Mean bond-breaking time on a truncated harmonic ladder

The annotated line

T = (1/U) Σ_{l=0..N} [1/(l+1)] Σ_{j=0..l} (D/U)^j

T is the mean time from level 0 until the bond breaks. The bound levels are l = 0, 1, …, N, so there are N + 1 of them. The rate from l to l+1 is (l+1)U, and the rate from l to l−1 is lD. The upward step out of level N has the rate (N+1)U and breaks the bond; there is no return. U and D are constant in time and have the unit s⁻¹, with U > 0 and D ≥ 0. Jumps are memoryless: the chance of the next jump depends on the present level alone. Below, r = D/U.

Comment 1. Where the factors l+1 and l come from

Premise: the bond coordinate is a harmonic oscillator, coupled to its surroundings through a term linear in the displacement x, and the rates follow from Fermi's golden rule at first order. The displacement is proportional to a + a†, where a†|l⟩ = √(l+1) |l+1⟩ and a|l⟩ = √l |l−1⟩. Hence

|⟨l+1|a + a†|l⟩|² = l+1,
|⟨l−1|a + a†|l⟩|² = l,

and all other squared elements from |l⟩ vanish. This restricts the jumps to neighbouring levels.

The levels are equally spaced, so each upward jump takes the same quantum from the surroundings and each downward jump gives the same quantum back. The factor contributed by the surroundings is therefore independent of l. It is called U for upward jumps and D for downward jumps. Truncation means that the step out of level N keeps the harmonic factor N+1, while its final state counts as a broken bond.

Comment 2. Why the mean is finite

The derivation moves mean times from one side of an equation to the other, which requires finite values. Fix a time t₀ > 0. From any bound level, an unbroken run of upward jumps reaches escape within t₀ with positive probability, because the run has finitely many jumps and each has a positive rate. Let p₀ > 0 be the smallest of these N+1 probabilities. The bond then survives k successive intervals t₀ with probability at most (1−p₀)^k. The mean time is the integral of the survival probability over time, so

T ≤ t₀ Σ_{k=0..∞} (1−p₀)^k = t₀/p₀.

The same bound holds for a start in any other bound level.

Comment 3. Why T splits into single-rung times

Let τ_l be the mean time from level l to the first arrival at l+1, where "arrival at N+1" means escape. Detours to lower levels are included in τ_l. Jumps connect neighbours, so a path from 0 to escape must reach 1, 2, …, N in this order for the first time. At each first arrival the process starts afresh, because it has no memory. The means add:

T = τ_0 + τ_1 + … + τ_N.

Each τ_l is finite by Comment 2, since escape from l cannot occur before the first arrival at l+1.

Comment 4. The first-step equation

Write λ = (l+1)U and μ = lD for the two rates out of level l. The probability of still being in l after a time t is exp[−(λ+μ)t]. Its integral over t gives the mean stay, 1/(λ+μ). The probability that the stay ends with a downward jump is

∫₀^∞ μ exp[−(λ+μ)t] dt = μ/(λ+μ).

After an upward jump the passage is complete. After a downward jump the system is in l−1; it must first return to l, which takes τ_{l−1} on average, and then start the passage again, which takes τ_l. Therefore

τ_l = 1/(λ+μ) + [μ/(λ+μ)] (τ_{l−1} + τ_l).

Multiply by λ+μ and subtract μτ_l from both sides:

λτ_l = 1 + μτ_{l−1}, or (l+1)U τ_l = 1 + lD τ_{l−1}.

For l = 0 the downward rate is zero, so no τ_{−1} is needed and τ_0 = 1/U.

Comment 5. The substitution that removes the level factors

Define the pure number s_l = (l+1)U τ_l. For the level below, s_{l−1} = lU τ_{l−1}, and hence

lD τ_{l−1} = (D/U) lU τ_{l−1} = r s_{l−1}.

The factor l in the downward rate is the same l that occurs in the upward rate from l−1. The recursion becomes

s_l = 1 + r s_{l−1}, with s_0 = 1.

Induction gives s_l = 1 + r + … + r^l: the formula holds for l = 0, and if it holds for l−1, then 1 + r(1 + … + r^{l−1}) is the formula for l. Thus

τ_l = [1/((l+1)U)] Σ_{j=0..l} r^j.

Summation over l = 0, …, N yields the annotated line. No step compared U with D, so within the stated rate model the result holds for every ratio U/D > 0, and also for D = 0.

Comment 6. The same result from residence times

Let n_m be the mean total time spent in level m before escape. The mean number of jumps from m to m+1 is (m+1)U n_m, and the mean number from m+1 to m is (m+1)D n_{m+1}. Each path starts at 0 and ends above N, so it crosses each gap upward once more than downward:

(m+1)(U n_m − D n_{m+1}) = 1 for m < N,
(N+1)U n_N = 1.

Solving from the top down gives

n_m = (1/U) Σ_{k=m..N} r^{k−m}/(k+1).

T is the sum of all n_m. For a fixed k, m runs from 0 to k, so j = k−m also runs from 0 to k. The double sum is the annotated line again. The τ_l divide T by progress up the ladder, and the n_m divide it by the level occupied.

Comment 7. Equal rates and no downward rate

For D ≠ U the inner geometric sum can be closed:

T = (1/U) Σ_{l=0..N} (r^{l+1} − 1)/[(l+1)(r − 1)].

The denominator vanishes at r = 1, but the original sum has no singularity there. Its inner sum equals l+1, which cancels the prefactor, so T = (N+1)/U for D = U. For D = 0 the inner sum is 1, and T = (1/U)(1 + 1/2 + … + 1/(N+1)).

Comment 8. What the closed-ladder estimate leaves out

Take D > 0 and close the exit above N. In the stationary state the net flow across each gap is zero:

(l+1)U P_l = (l+1)D P_{l+1}, so P_l = P_0 r^{−l}.

Now estimate the escape rate as (N+1)U P_N with these populations. Normalisation gives the corresponding time

1/[(N+1)U P_N] = Σ_{l=0..N} r^{−l} / [(N+1)U r^{−N}] = [1/((N+1)U)] Σ_{j=0..N} r^j = τ_N.

The estimate is the last term of the full sum. For N ≥ 1 it is too short by τ_0 + … + τ_{N−1}, the mean time to the first arrival at the top level. At D = U it gives 1/U in place of (N+1)/U.

Comment 9. The power law and its local exponent

Exchange the two sums and collect powers of U:

T = Σ_{j=0..N} c_j D^j U^{−(j+1)}, c_j = Σ_{l=j..N} 1/(l+1).

Define the local exponent p = −∂ln T/∂ln U, with D held fixed. Differentiating term by term gives

p = Σ_j (j+1) c_j r^j / Σ_j c_j r^j.

This is a mean of the numbers 1, …, N+1 with positive weights if D > 0. For N ≥ 1 it follows that 1 < p < N+1. As r → ∞ the term j = N dominates, so p → N+1 and

T → D^N/[(N+1)U^{N+1}] in the sense that the ratio of both sides tends to 1.

As r → 0 the term j = 0 dominates and p → 1. Integrating p over ln U shows that doubling U at fixed D shortens T by a factor below 2^{N+1}. If U and D change together, the new values of both must be inserted in the sum for T.

Comment 10. A model Si–D ladder with ten bound levels

Ten bound levels are l = 0, …, 9, so N = 9 and the escape rate from the top level is 10U. Let the model bond have the assumed rates U = 10⁹ s⁻¹ and D = 10¹⁰ s⁻¹. The times below belong to this model. The ratio is r = 10, and the closed form in Comment 7 gives

T = (1/U) Σ_{l=0..9} (r^{l+1} − 1)/[(l+1)(r − 1)] = 0.125 s.

The last term alone, which is also the closed-ladder estimate of Comment 8, is τ_9 = 0.111 s, or 88.9 percent of T. The limiting power law of Comment 9 gives D⁹/(10U¹⁰) = 0.100 s.

U is varied in the plot at fixed D = 10¹⁰ s⁻¹, with the full sum for the ten-level ladder drawn beside the closed-ladder estimate and the limiting power law. The three curves lie close together at the left edge, where D is much larger than U. Towards U = D and beyond, both approximations fall below T, the power law by far the more.

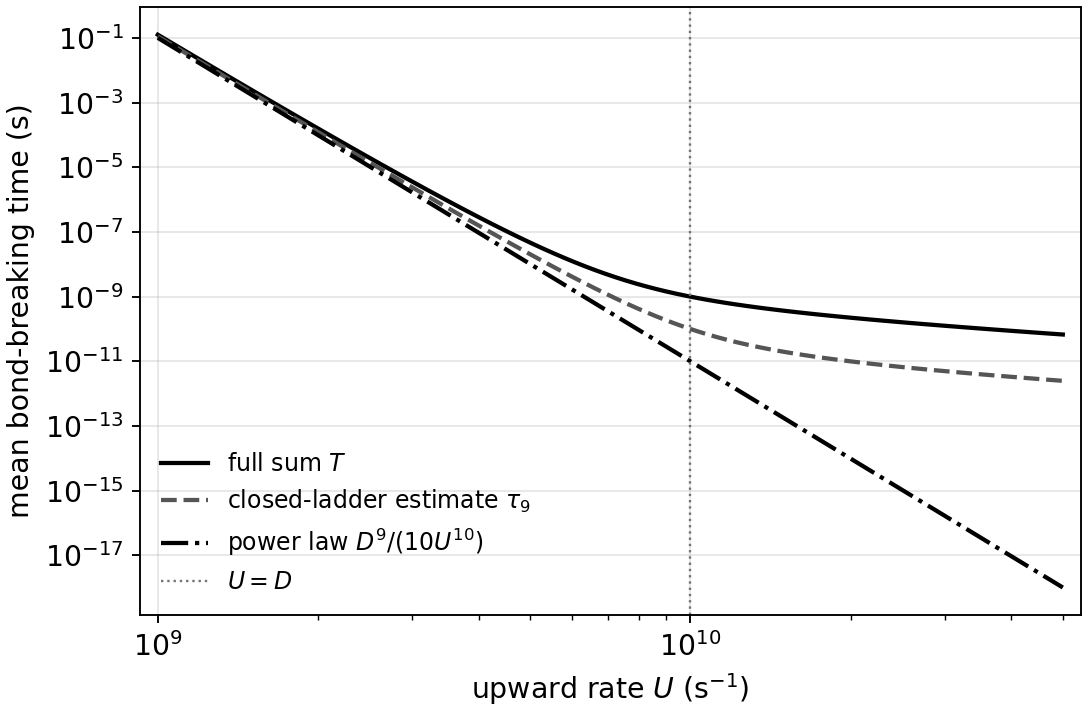

The local exponent at these rates is p = 9.76, below its limit of 10. Doubling U at fixed D lowers the mean time to 1.57 × 10⁻⁴ s. The reduction factor is 796, compared with 2¹⁰ = 1024 from the limiting power law. Extrapolating from the stronger to the weaker drive with exponent 10 would thus overestimate the model's mean lifetime by a factor of 1.29.